# Exponential decay of a population of end-evaporating {311} rods

Rods that all shorten at the same constant speed, and whose initial lengths are exponentially distributed, disappear in such a way that their number and their stored interstitials decay with one common time constant. The mean length of the surviving rods does not change. This guide derives these statements step by step. At each **Predict**, cover the lines below it and write down your answer before reading on.

## 1. Premises and conventions

A {311} rod is modelled as a flat strip of condensed silicon interstitials. It lies in a {311} plane and is long in a ⟨110⟩ direction. For the plane (311) such a direction is $[0\,1\,\bar 1]$, since $3\cdot 0+1\cdot 1+1\cdot(-1)=0$.

The symbols are:

- $\ell$: length of a rod;
- $w$: width of a rod;
- $\sigma$: number of stored interstitials per area of strip;
- $\lambda=\sigma w$: number of stored interstitials per length of rod;
- $g$: net number of interstitials that one end loses per time, emission minus capture;
- $v$: rate at which the whole length of a rod decreases, both ends together;
- $n(\ell,t)\,d\ell$: number of rods per wafer area with lengths between $\ell$ and $\ell+d\ell$ at time $t$;
- $N(t)$: number of rods per wafer area;
- $Q(t)$: number of interstitials stored in rods per wafer area.

The premises are:

1. All rods have the same $w$ and $\sigma$, and these do not change in time.
2. Interstitials leave through the two ends, and $g>0$ is the same for every end at every time.
3. A rod is removed from the population when its length reaches zero.
4. After $t=0$ no rod is created, split, merged or converted into another defect.
5. The population is large enough to be described by a continuous density $n$.
6. The initial lengths are exponentially distributed with mean $L_0$:

$$n(\ell,0)=\frac{N_0}{L_0}\,e^{-\ell/L_0},\qquad \ell>0 .$$

The prefactor in premise 6 makes $N_0$ the initial number of rods, because $\int_0^\infty e^{-\ell/L_0}d\ell=L_0$. The mean length is $L_0$, because integration by parts gives

$$\int_0^\infty \ell\,e^{-\ell/L_0}d\ell=\Big[-L_0\,\ell\,e^{-\ell/L_0}\Big]_0^\infty+L_0\int_0^\infty e^{-\ell/L_0}d\ell=L_0^2 ,$$

and division by $\int_0^\infty e^{-\ell/L_0}d\ell=L_0$ leaves $L_0$.

## 2. One rod

**Predict.** A long rod and a short rod lose interstitials at the same rate. Which of them shortens faster?

Neither does. A rod of length $\ell$ stores $\lambda\ell$ interstitials, and its two ends together lose $2g$ per time. Conservation of interstitials therefore reads

$$\frac{d(\lambda\ell)}{dt}=-2g .$$

By premise 1, $\lambda$ is constant and can be taken out of the derivative:

$$\frac{d\ell}{dt}=-v,\qquad v=\frac{2g}{\lambda}=\frac{2g}{\sigma w}.$$

The length $\ell$ does not appear on the right-hand side, so the speed is common to all rods. Each end recedes at $v/2=g/\lambda$. Integration from an initial length $\ell_0$ gives

$$\ell(t)=\ell_0-vt\qquad\text{for } t<\ell_0/v ,$$

and the rod disappears at $t=\ell_0/v$. The lifetime of a rod is thus proportional to its initial length.

## 3. From one rod to the population

**Predict.** Which rods of the initial population have lengths between $\ell$ and $\ell+d\ell$ at time $t$?

They are the rods that began with lengths between $\ell+vt$ and $\ell+vt+d\ell$. Every rod has lost the same length $vt$, so the width $d\ell$ of the interval is preserved. Premise 4 guarantees that no other rod enters the interval. Hence

$$n(\ell,t)=n(\ell+vt,0),\qquad \ell>0 .$$

The whole distribution slides towards shorter lengths without changing its shape, and the part that passes $\ell=0$ is cut off.

The same statement can be written as a differential equation. With $s=\ell+vt$, the chain rule gives $\partial n/\partial t=v\,n'(s,0)$ and $\partial n/\partial \ell=n'(s,0)$, where the prime denotes the derivative with respect to the first argument. Therefore

$$\frac{\partial n}{\partial t}=v\,\frac{\partial n}{\partial \ell}.$$

This is the continuity equation in length space. Its flux towards larger $\ell$ is $-v\,n$, which is negative because rods shorten.

## 4. The number of rods

**Predict.** Insert the exponential distribution into the sliding rule. Does the result have a new shape, or the old shape with a new prefactor?

The exponential of a sum is a product, so the shift turns into a prefactor:

$$n(\ell,t)=\frac{N_0}{L_0}\,e^{-(\ell+vt)/L_0}=e^{-vt/L_0}\,n(\ell,0).$$

The density at every length is multiplied by the same factor. Integration over all lengths gives the number of survivors:

$$N(t)=\int_0^\infty n(\ell,t)\,d\ell=N_0\,e^{-vt/L_0}.$$

The time constant is

$$\tau=\frac{L_0}{v}=\frac{\lambda L_0}{2g}.$$

The last form has a direct reading: $\lambda L_0$ is the mean number of interstitials in a rod, and $2g$ is the number that a rod loses per time.

There is a second route to the same decay. Rods vanish at the rate at which the distribution is carried across $\ell=0$, which is $v\,n(0,t)$. From the density above, $n(0,t)=N(t)/L_0$. Thus

$$\frac{dN}{dt}=-v\,n(0,t)=-\frac{v}{L_0}\,N .$$

No single rod decays exponentially; each one shortens linearly until it vanishes. The exponential in $N(t)$ comes from the distribution of initial lengths.

## 5. The mean length of the survivors

**Predict.** Every surviving rod is shorter than it was at the start. Does the mean length of the survivors fall?

It does not. The mean over the survivors is

$$\bar\ell(t)=\frac{\int_0^\infty \ell\,n(\ell,t)\,d\ell}{\int_0^\infty n(\ell,t)\,d\ell}
=\frac{e^{-vt/L_0}\int_0^\infty \ell\,n(\ell,0)\,d\ell}{e^{-vt/L_0}\int_0^\infty n(\ell,0)\,d\ell}=L_0 .$$

The common factor cancels, and the initial mean remains.

Two effects balance here. Shortening lowers the length of every survivor, while the removal of vanishing rods takes members of zero length out of the average. To see the balance, write the total rod length per area as $\Lambda=N\bar\ell$. Each rod contributes $-v$ to its rate of change, and a rod that is removed has no length left to take with it. So

$$\frac{d\Lambda}{dt}=-vN .$$

Differentiating the product $N\bar\ell$ and solving for the rate of change of the mean gives

$$\frac{d\bar\ell}{dt}=-v-\frac{\bar\ell}{N}\frac{dN}{dt}.$$

The first term is the shortening. The second is positive, because $dN/dt$ is negative, and it represents the removal. With $dN/dt=-vN/L_0$ and $\bar\ell=L_0$ the second term is $+v$, and the sum is zero.

## 6. The stored interstitials

**Predict.** The number of rods falls, and the survivors keep the same mean length. With what time constant does the stored number $Q$ decay?

Each rod stores $\lambda\ell$ interstitials, so

$$Q(t)=\lambda\int_0^\infty \ell\,n(\ell,t)\,d\ell=\lambda\,\bar\ell(t)\,N(t)=\lambda L_0N_0\,e^{-vt/L_0}.$$

With $Q_0=\lambda L_0N_0$ this becomes

$$\boxed{\;\frac{N(t)}{N_0}=\frac{Q(t)}{Q_0}=e^{-vt/L_0},\qquad \bar\ell(t)=L_0\;}$$

The result can be checked against the loss at the ends. There are $2N$ ends per area, and each one loses $g$ interstitials per time. The total net release rate should therefore be $2gN$. Differentiating $Q$ gives

$$-\frac{dQ}{dt}=\frac{v}{L_0}\,\lambda L_0N=\lambda vN=2gN ,$$

where the last step uses $v=2g/\lambda$. The two counts agree. The release rate consequently decays with the same time constant $\tau$ as $N$ and $Q$.

## 7. What the exponential distribution contributes

**Predict.** Replace the initial distribution by a uniform one between zero and $2L_0$. Its mean is again $L_0$. Does the mean length of the survivors stay constant?

The density is now $N_0/(2L_0)$ for lengths up to $2L_0$. After a time $t<2L_0/v$ it has slid by $vt$ and covers the lengths from zero to $2L_0-vt$. Hence

$$N(t)=N_0\left(1-\frac{vt}{2L_0}\right),\qquad \bar\ell(t)=L_0-\frac{vt}{2}.$$

The number falls linearly, and the mean length shrinks at half the speed of a single rod. The product $N\bar\ell$ is then quadratic in time, so $Q$ and $N$ follow different laws.

A single curve describes both the number of rods and the stored interstitials for the exponential distribution, while for the uniform one the stored fraction runs below the number fraction until both reach zero. Plotted are $N/N_0$ and $Q/Q_0$ against the scaled time $vt/L_0$, with the same initial mean length $L_0$ and the same speed $v$ for both distributions.

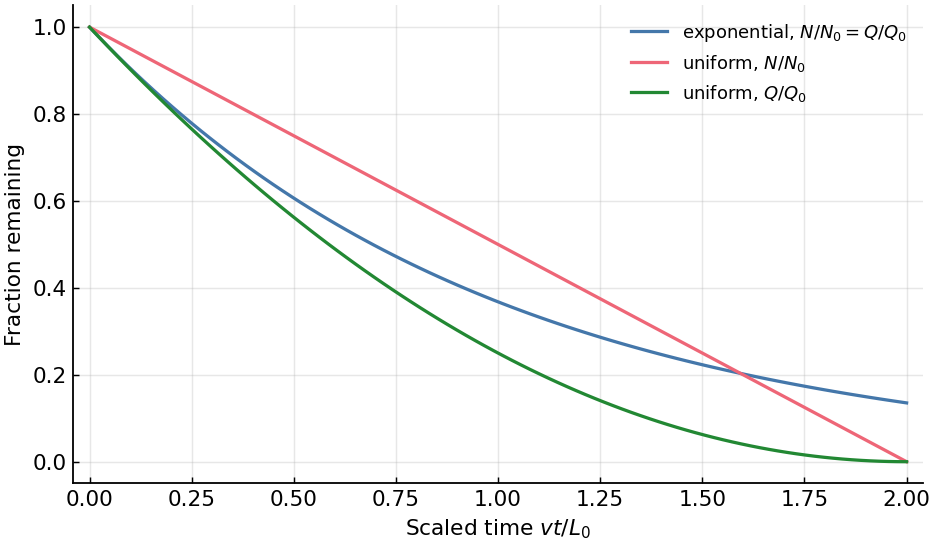

The converse of the main result also holds: under premises 1 to 5, a constant mean length of the survivors forces the initial distribution to be exponential. To prove it, let $G(x)$ be the number of rods per area that are initially longer than $x$. The survivors at time $t$ are the rods that began longer than $vt$, so $N(t)=G(vt)$. Their total length is

$$\Lambda(t)=H(vt),\qquad H(x)=\int_x^\infty G(s)\,ds ,$$

because a rod of initial length $\ell_0>x$ contributes to $G(s)$ for all $s$ between $x$ and $\ell_0$, and thus adds $\ell_0-x$ to the integral.

**Predict.** Which differential equation does $H$ obey if $\Lambda/N=L_0$ at every time at which rods survive?

The condition reads $H(x)=L_0G(x)$, and the definition of $H$ gives $H'(x)=-G(x)$. Here $G$ is continuous, because it equals the continuous function $H$ divided by $L_0$. Eliminating $G$ yields

$$H'(x)=-\frac{H(x)}{L_0}\quad\Rightarrow\quad H(x)=H(0)\,e^{-x/L_0},\qquad G(x)=N_0\,e^{-x/L_0}.$$

This solution stays positive at every finite $x$. Since $H$ is continuous, it cannot drop to zero at a finite length, and the solution covers all $x>0$. The density $-G'(x)=(N_0/L_0)\,e^{-x/L_0}$ is the one in premise 6.

## 8. Short rods, part one: a smallest counted length

Suppose that a count includes the rods longer than a fixed length $\ell_c$ and leaves out the shorter ones.

**Predict.** Does this cut change the time constant, the mean length, or both?

The counted number is

$$N_c(t)=\int_{\ell_c}^\infty n(\ell,t)\,d\ell=N_0\,e^{-\ell_c/L_0}\,e^{-vt/L_0}.$$

The cut lowers the prefactor and leaves the time constant unchanged. For the mean, substitute $\ell=\ell_c+y$. The density in $y$ is again proportional to $e^{-y/L_0}$, and the mean of $y$ is $L_0$. The counted rods therefore have the mean length

$$\bar\ell_c=\ell_c+L_0 ,$$

which is constant in time. The parameter $L_0$ in the decay law is obtained from such a count by subtracting $\ell_c$ from the counted mean.

## 9. Short rods, part two: interstitials leave one at a time

A short rod contains a finite number $m$ of interstitials, and the smooth law $\ell=\ell_0-vt$ replaces a sequence of single emissions. The following model drops that replacement. A rod with $m\ge1$ interstitials loses one of them at random with probability $k$ per time. The rate $k=2g$ is the same for every $m$, down to the last interstitial, and there is no capture.

Let $n_m(t)$ be the expected number of rods per area that contain $m$ interstitials.

**Predict.** Which two processes change $n_m$?

Rods with $m+1$ interstitials enter the class by losing one, and rods with $m$ leave it by losing one:

$$\frac{dn_m}{dt}=k\,n_{m+1}-k\,n_m,\qquad m=1,2,3,\dots$$

The discrete counterpart of the exponential distribution is the geometric one,

$$n_m(0)=N_0(1-q)\,q^{m-1},\qquad 0<q<1 .$$

Its sum over $m$ is $N_0$, and its mean is

$$M=(1-q)\sum_{m=1}^\infty m\,q^{m-1}=(1-q)\,\frac{1}{(1-q)^2}=\frac{1}{1-q}.$$

Try a solution that keeps its shape, $n_m(t)=a(t)\,n_m(0)$ with $a(0)=1$. Since $n_{m+1}(0)=q\,n_m(0)$, every equation of the set reduces to the same condition:

$$\frac{da}{dt}=-k(1-q)\,a=-\frac{k}{M}\,a\quad\Rightarrow\quad a(t)=e^{-kt/M}.$$

The trial form satisfies all the equations and the initial values. It is the unique solution with a finite total number, because the right-hand sides define a bounded linear operator on summable sequences.

**Predict.** How does $k/M$ compare with $v/L_0$ when both models have the same mean content?

Equal mean content means $M=\lambda L_0$. With $k=2g=\lambda v$,

$$\frac{k}{M}=\frac{\lambda v}{\lambda L_0}=\frac{v}{L_0}.$$

The expected number of rods and the expected stored number decay with the same time constant as before, and the mean content of the survivors stays $M$. Under the premises of this section the randomness of single emissions leaves the decay law unchanged, however small $M>1$ is.

## 10. Numerical illustration: a low-dose boron implant in silicon at 750 °C

Consider a model of silicon implanted with a boron dose of 10¹³ cm⁻² and annealed at 750 °C. The clock starts when the rods are present with exponentially distributed lengths. The following parameters are assumed, so the results are those of the model:

- stored interstitials per implanted boron ion at $t=0$: 1;
- initial mean length $L_0$: 10 nm;
- width $w$: 4 nm;
- interstitials per strip area $\sigma$: 5 × 10¹⁴ cm⁻²;
- net loss per end $g$ at the anneal temperature: 0.08 s⁻¹.

**Step 1: content and speed.** The line density is $\lambda=\sigma w=$ 20 nm⁻¹, so a rod stores on average $\lambda L_0=$ 200 interstitials. The shortening speed is $v=2g/\lambda=$ 0.00800 nm/s.

**Step 2: time constant.** From $\tau=L_0/v$ follows $\tau=$ 1250 s, or 20.8 min. Half of the rods have vanished after $\tau\ln 2=$ 866 s.

**Step 3: initial population.** The dose and the assumed yield give $Q_0=$ 1.00 × 10¹³ cm⁻². Division by the mean content gives $N_0=Q_0/(\lambda L_0)=$ 5.00 × 10¹⁰ cm⁻². The initial net release rate is $2gN_0=$ 8.00 × 10⁹ cm⁻² s⁻¹.

**Predict.** After 1800 s every surviving rod has lost 14.4 nm, which is more than the initial mean length. What is the mean length of the survivors?

It is still 10 nm. The survivors are the rods that began longer than the length lost, and they make up 23.7 % of the initial population. The decay law gives:

| Time (s) | Length lost per survivor (nm) | Rods $N$ (cm⁻²) | Stored interstitials $Q$ (cm⁻²) |
|---|---|---|---|
| 600 | 4.80 | 3.09 × 10¹⁰ | 6.19 × 10¹² |
| 1800 | 14.4 | 1.18 × 10¹⁰ | 2.37 × 10¹² |
| 3600 | 28.8 | 2.81 × 10⁹ | 5.61 × 10¹¹ |

In each row the ratio $Q/N$ equals $\lambda L_0$, the initial mean content of a rod.